# Minimum cold-end heat load of a conduction-cooled current lead

## 1. Premises and conventions

A metallic lead carries a steady current into a cryostat. It conducts heat and generates Joule heat. Task: choose its length-to-area ratio so that the heat reaching the cold end is as small as possible.

**Geometry.** Length $L$, uniform cross-section $A$. Coordinate $x$ runs from the cold end, $x=0$, to the warm end, $x=L$.

**Boundary conditions.** $T(0)=T_c$ and $T(L)=T_h$, with $0<T_c<T_h$. Each end is held by a reservoir that can supply or absorb heat.

**Current.** $I>0$ denotes the magnitude of the current. It is fixed during the optimisation.

**Heat transport.**

- The state is steady and $T$ depends on $x$ alone.
- The side wall is thermally insulated: no gas cooling, no radiation, no heat sinks between the ends.
- Thermoelectric terms (Peltier, Thomson) are set to zero.

**Material.** The resistivity $\rho(T)$ is positive and continuous, otherwise arbitrary. The thermal conductivity $k(T)$ obeys the Wiedemann–Franz law with the Sommerfeld value of the Lorenz number:

$$k(T)\,\rho(T)=L_0T,\qquad L_0=\frac{\pi^2}{3}\left(\frac{k_B}{e}\right)^2 .$$

This value belongs to a degenerate electron gas with elastic scattering and purely electronic heat conduction. These conditions are premises over the whole temperature range of the lead.

**Sign of the heat flow.** $Q(x)$ is the heat per unit time crossing the section at $x$ *towards the cold end*. Fourier's law then reads

$$Q(x)=k(T)\,A\,\frac{dT}{dx}. \tag{1}$$

The sign is positive because heat flows towards $-x$ where $T$ rises with $x$. Write $Q_c=Q(0)$ for the cold-end load and $Q_h=Q(L)$ for the heat entering from the warm reservoir. A negative $Q_h$ means that heat leaves the lead at its warm end.

**Claim.** Over all ratios $L/A$,

$$Q_{\min}=I\sqrt{L_0\,(T_h^2-T_c^2)} ,$$

whatever the function $\rho(T)$.

## 2. Energy balance

Take the slice between $x$ and $x+dx$.

- Heat entering from the warm side: $Q(x+dx)$.
- Heat leaving to the cold side: $Q(x)$.
- Joule heat generated inside: $I^2\rho\,dx/A$.

In a steady state, inflow plus generation equals outflow:

$$Q(x+dx)+\frac{I^2\rho}{A}\,dx=Q(x)
\quad\Longrightarrow\quad
\frac{dQ}{dx}=-\frac{I^2\rho(T)}{A}. \tag{2}$$

The right side is negative, so $Q$ decreases strictly with $x$. Heat accumulates on its way to the cold end.

**The cold-end load is positive.** By the mean value theorem there is an interior point $x_*$ with

$$T'(x_*)=\frac{T_h-T_c}{L}>0 .$$

Equation (1) gives $Q(x_*)>0$. Since $Q$ decreases with $x$, $Q_c>Q(x_*)>0$.

## 3. A conserved combination

Multiply (2) by $Q$, and insert (1) for $Q$ on the right:

$$Q\frac{dQ}{dx}=-\frac{I^2\rho}{A}\;kA\,\frac{dT}{dx}=-I^2\,(k\rho)\,\frac{dT}{dx}.$$

The area cancels. The material functions enter through the product $k\rho$, which is $L_0T$:

$$Q\frac{dQ}{dx}=-I^2L_0\,T\frac{dT}{dx}.$$

Both sides are derivatives of squares, so

$$\frac{d}{dx}\left[Q^2+I^2L_0T^2\right]=0. \tag{3}$$

No monotonic temperature profile was assumed. Equation (3) therefore also covers a lead with a temperature maximum inside.

## 4. Lower bound

Equate the bracket in (3) at the two ends:

$$Q_c^2=Q_h^2+I^2L_0\,(T_h^2-T_c^2). \tag{4}$$

Since $Q_h^2\ge0$ and $Q_c>0$,

$$Q_c\ \ge\ I\sqrt{L_0\,(T_h^2-T_c^2)}, \tag{5}$$

with equality if and only if $Q_h=0$. At equality the warm reservoir supplies no heat, and the whole cold-end load is Joule heat.

The bound holds for every $L/A$ that admits a steady state. It remains to show that some $L/A$ reaches it.

## 5. The bound is reached at one ratio

**Necessary condition.** Suppose $Q_h=0$. Because $Q$ decreases strictly, $Q>0$ for $x<L$. By (1), $T$ then rises strictly from $T_c$ to $T_h$. Equation (3), with its constant evaluated at the warm end, gives

$$Q=I\sqrt{L_0\,(T_h^2-T^2)} .$$

Insert this in (1) and separate variables:

$$\frac{dx}{A}=\frac{k(T)\,dT}{I\sqrt{L_0\,(T_h^2-T^2)}} .$$

Integrate over the lead:

$$\boxed{\;\left(\frac{L}{A}\right)_{\rm opt}=\frac{1}{I\sqrt{L_0}}\int_{T_c}^{T_h}\frac{k(T)\,dT}{\sqrt{T_h^2-T^2}}\;} \tag{6}$$

The integral is finite. On the interval $k$ is bounded, and $T_h^2-T^2\ge T_h(T_h-T)$, so the integrand is at most a constant times $(T_h-T)^{-1/2}$, which is integrable. Hence at most one ratio can reach the bound.

**Sufficient condition.** Choose $L/A$ by (6) and define the position of each temperature by

$$x(T)=\frac{A}{I\sqrt{L_0}}\int_{T_c}^{T}\frac{k(T')\,dT'}{\sqrt{T_h^2-T'^2}} .$$

This function is continuous and strictly increasing, with $x(T_c)=0$ and $x(T_h)=L$. Its inverse is a profile $T(x)$ that meets both boundary conditions. Its heat flow is

$$Q=kA\frac{dT}{dx}=I\sqrt{L_0\,(T_h^2-T^2)} .$$

Check the energy balance by the chain rule, for $x<L$:

$$\frac{dQ}{dx}=\frac{dQ}{dT}\,\frac{dT}{dx}
=-\frac{I\sqrt{L_0}\,T}{\sqrt{T_h^2-T^2}}\cdot\frac{I\sqrt{L_0}\sqrt{T_h^2-T^2}}{kA}
=-\frac{I^2L_0T}{kA}=-\frac{I^2\rho}{A}.$$

This is (2); it extends to $x=L$ by continuity. The profile is a steady state with $Q_h=0$, so (5) holds with equality:

$$\boxed{\;Q_{\min}=I\sqrt{L_0\,(T_h^2-T_c^2)}\;} \tag{7}$$

The resistivity is absent from (7). It is present in (6) through $k=L_0T/\rho$: the material sets the shape of the best lead, not its heat load.

## 6. Load away from the optimum

Let $v(x)$ be the magnitude of the voltage between the cold end and $x$:

$$v(x)=\int_0^x\frac{I\rho}{A}\,dx',\qquad V=v(L).$$

Equation (2) becomes $dQ=-I\,dv$, so $Q=Q_c-Iv$. Put this in (3) and compare with the cold end:

$$(Q_c-Iv)^2+I^2L_0T^2=Q_c^2+I^2L_0T_c^2 .$$

Expand and divide by $I^2$:

$$L_0\,(T^2-T_c^2)=\frac{2Q_c}{I}\,v-v^2. \tag{8}$$

At the warm end $T=T_h$ and $v=V$. Solve for $Q_c$:

$$Q_c=\frac{I}{2}\left[\frac{L_0\,(T_h^2-T_c^2)}{V}+V\right]. \tag{9}$$

Define $V_0=\sqrt{L_0\,(T_h^2-T_c^2)}$ and complete the square:

$$Q_c=IV_0+\frac{I\,(V-V_0)^2}{2V}. \tag{10}$$

This confirms (7) by a second route. The best lead drops the voltage $V_0$, which contains neither the current nor the resistivity.

With $s=V/V_0$, equation (9) reads

$$\frac{Q_c}{Q_{\min}}=\frac12\left(s+\frac1s\right). \tag{11}$$

The values $s$ and $1/s$ give the same load.

**Interior maximum.** The warm-end flow is

$$Q_h=Q_c-IV=\frac{IV_0}{2}\left(\frac1s-s\right).$$

It is negative for $s>1$. Then $Q$ changes sign inside the lead, and the temperature has its maximum where $Q=0$. Equation (3) gives the peak:

$$T_{\max}^2=T_c^2+\frac{Q_c^2}{I^2L_0}. \tag{12}$$

**Several leads.** For thermally separate leads between the same two temperatures, with current magnitudes $I_j$, sum (7): the least total load is $V_0\sum_jI_j$. A supply lead and a return lead, each carrying $I$, contribute $2IV_0$.

## 7. Two resistivity laws

### Constant resistivity

Let $\rho$ be constant. The lead has resistance $R=\rho L/A$ and $V=IR$. Equation (9) becomes

$$Q_c=\frac{L_0\,(T_h^2-T_c^2)}{2R}+\frac{I^2R}{2}. \tag{13}$$

The first term is the conducted heat at zero current. The second is half the Joule heat.

Differentiate with respect to $R$:

$$\frac{dQ_c}{dR}=-\frac{L_0\,(T_h^2-T_c^2)}{2R^2}+\frac{I^2}{2}=0
\quad\Longrightarrow\quad R_{\rm opt}=\frac{V_0}{I}.$$

The derivative is negative below $R_{\rm opt}$ and positive above it, so this is the minimum. Therefore

$$\left(\frac{L}{A}\right)_{\rm opt}=\frac{\sqrt{L_0\,(T_h^2-T_c^2)}}{I\rho}. \tag{14}$$

Equation (6) with $k=L_0T/\rho$ gives the same ratio, since

$$\int_{T_c}^{T_h}\frac{T\,dT}{\sqrt{T_h^2-T^2}}=\sqrt{T_h^2-T_c^2}.$$

Here $s=R/R_{\rm opt}$ is also the length-to-area ratio divided by its optimum.

**Changing the current in a finished lead.** Let the lead be optimised for a design current $I_d$, so $R=V_0/I_d$. Insert this in (13):

$$Q_c(I)=\frac{I_dV_0}{2}\left[1+\left(\frac{I}{I_d}\right)^2\right]. \tag{15}$$

At zero current the load is half the design load.

### Resistivity proportional to temperature

Let $\rho=aT$ with constant $a>0$. Then $k=L_0/a$ is constant, and (1) and (2) combine to

$$\frac{d^2T}{dx^2}=-\kappa^2T,\qquad \kappa=\frac{Ia}{A\sqrt{L_0}} .$$

Set $\theta=\kappa L$. For $0<\theta<\pi$ the solution with the required end temperatures is

$$T(x)=\frac{T_c\sin[\kappa(L-x)]+T_h\sin(\kappa x)}{\sin\theta} .$$

For $\theta\ge\pi$ there is no steady state with positive temperatures: every solution satisfies $T(x+\pi/\kappa)=-T(x)$.

The slope at $x=0$ and the identity $kA\kappa=I\sqrt{L_0}$ give

$$Q_c=I\sqrt{L_0}\;\frac{T_h-T_c\cos\theta}{\sin\theta},\qquad
\frac{dQ_c}{d\theta}=I\sqrt{L_0}\;\frac{T_c-T_h\cos\theta}{\sin^2\theta}. \tag{16}$$

The derivative changes from negative to positive at $\cos\theta=T_c/T_h$. There $\sin\theta=\sqrt{T_h^2-T_c^2}/T_h$, and

$$Q_c=I\sqrt{L_0}\;\frac{(T_h^2-T_c^2)/T_h}{\sqrt{T_h^2-T_c^2}/T_h}=I\sqrt{L_0\,(T_h^2-T_c^2)} .$$

The minimum load is the same as for constant resistivity. The optimal ratio is now

$$\left(\frac{L}{A}\right)_{\rm opt}=\frac{\sqrt{L_0}}{Ia}\arccos\frac{T_c}{T_h}. \tag{17}$$

## 8. Numerical illustration

A model brass lead carries 1 A from 300 K to 60 K. The premises of section 1 are imposed on it. Its resistivity is an assumed constant, $\rho=$ 6 × 10⁻⁸ Ω m, and its length is an assumed 0.5 m. The results are those of this model.

**Lorenz number.** From the constants,

$L_0=$ 2.443 × 10⁻⁸ V²/K².

**Minimum load.** The optimal voltage is $V_0=$ 45.9 mV. Equation (7) gives

$Q_{\min}=IV_0=$ 45.9 mW.

The assumed resistivity and length do not enter this value.

**Shape.** The optimal resistance is $R_{\rm opt}=V_0/I=$ 45.9 mΩ. Equation (14) gives $(L/A)_{\rm opt}=$ 766 mm⁻¹. For the assumed length the cross-section is 0.653 mm², which for a round wire is a diameter of 0.912 mm.

**Wrong shape.** Keep the current and change $L/A$ by a factor $s$. Equation (11) gives:

| $s$ | Cold-end load (mW) |
|---|---|
| 1/2 | 57.4 |
| 1 | 45.9 |
| 2 | 57.4 |

At $s=2$ the interior temperature peaks at 372 K by (12), above the warm-end temperature.

**Current off.** The optimised lead at zero current conducts 23.0 mW to the cold end by (15).

**Other resistivity law.** Replace the constant by $\rho=aT$, with $a$ chosen to give the same assumed resistivity at $T_h$. Equation (17) changes the optimal cross-section to 0.467 mm² at the same length. The minimum load remains 45.9 mW.

The plot below shows the cold-end load against $L/A$ for both resistivity laws, with the current held at 1 A, the ends at 60 K and 300 K, and the same resistivity of 6 × 10⁻⁸ Ω m at $T_h$. Both curves touch the line $Q_{\min}$ from above, but at different ratios: 766 mm⁻¹ for constant $\rho$ and 1070 mm⁻¹ for $\rho=aT$. Away from its optimum, the load rises more steeply for $\rho=aT$.

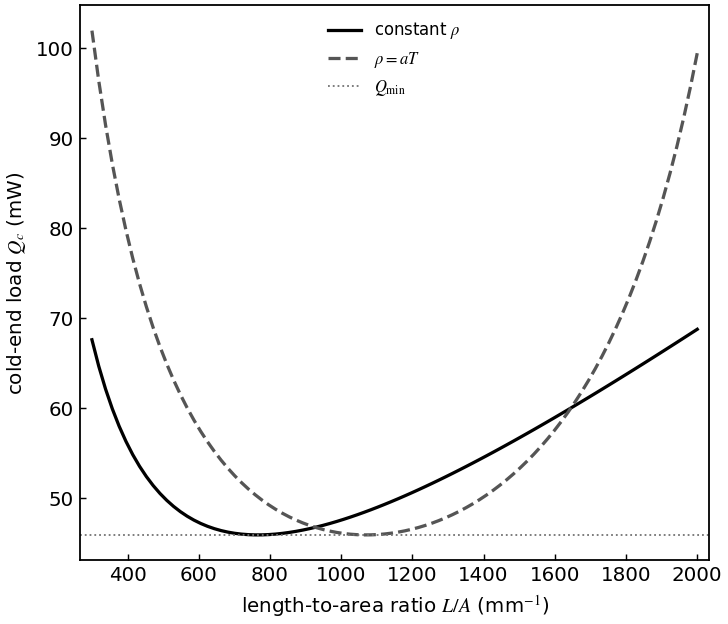

